# Reading a repulsion integral from two mixing curves

Put both electrons of H₂ into one orbital and turn that orbital from bonding $g$ to antibonding $u$. There are two ways to mix:

$$\phi=\cos\theta\,g+\sin\theta\,u\quad\text{or}\quad\phi=\cos\theta\,g+i\sin\theta\,u .$$

The curves show the mean-field energy of each in a minimal basis (STO-3G), measured from $g^2$, at two bond lengths.

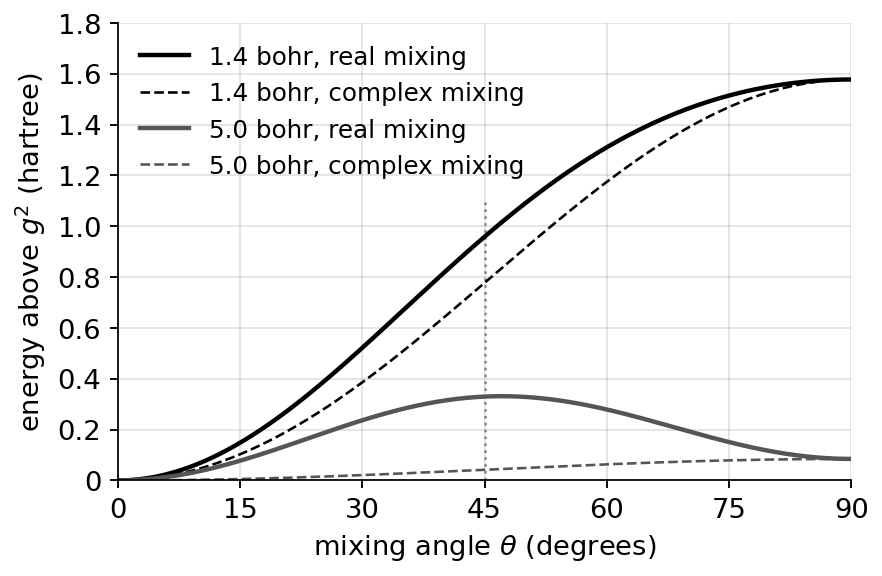

**One-electron energy.** Symmetry forbids coupling between $g$ and $u$, so only their weights, $\cos^2\theta$ and $\sin^2\theta$, count. Solid and dashed curves share this part.

**Repulsion.** Both densities $|\phi|^2$ contain $\cos^2\theta\,g^2+\sin^2\theta\,u^2$. Real mixing adds the cross term $\sin2\theta\,gu$. This term is odd under reflection, so its repulsion with the even part vanishes. Its repulsion with itself remains:

$$E_{\text{real}}-E_{\text{complex}}=K\sin^2 2\theta,\qquad K=(gu|gu).$$

Each pair must therefore meet at both ends. On the dotted line $\sin^2 2\theta=1$, and the vertical gap *is* $K$. At 30° and 60° the gap should be three quarters as large, which you can check on the grey pair.

**From $K$ to the atom.** At 5.0 bohr the atomic orbitals $a$ and $b$ barely overlap. Real mixing at 45° puts both electrons on one atom, with repulsion $U=(aa|aa)$. Complex mixing leaves the density shared equally, with repulsion $\tfrac12(U+1/R)$. The difference gives

$$K\approx\tfrac12\left(U-\frac1R\right)\quad\Rightarrow\quad U\approx2K+\frac1R .$$

Read the grey gap at 45°, double it and add $1/5.0=0.20$ hartree. The result is close to 0.78 hartree, or 21 eV: the on-site repulsion of hydrogen's 1s function in this basis.

**Why only one curve has a hump.** The black gap is smaller than the grey one, and it sits on a climb of almost 1.6 hartree. Stretching nearly removes that climb while $K$ grows. The solid grey hump is thus mainly the cost of crowding both electrons onto one atom.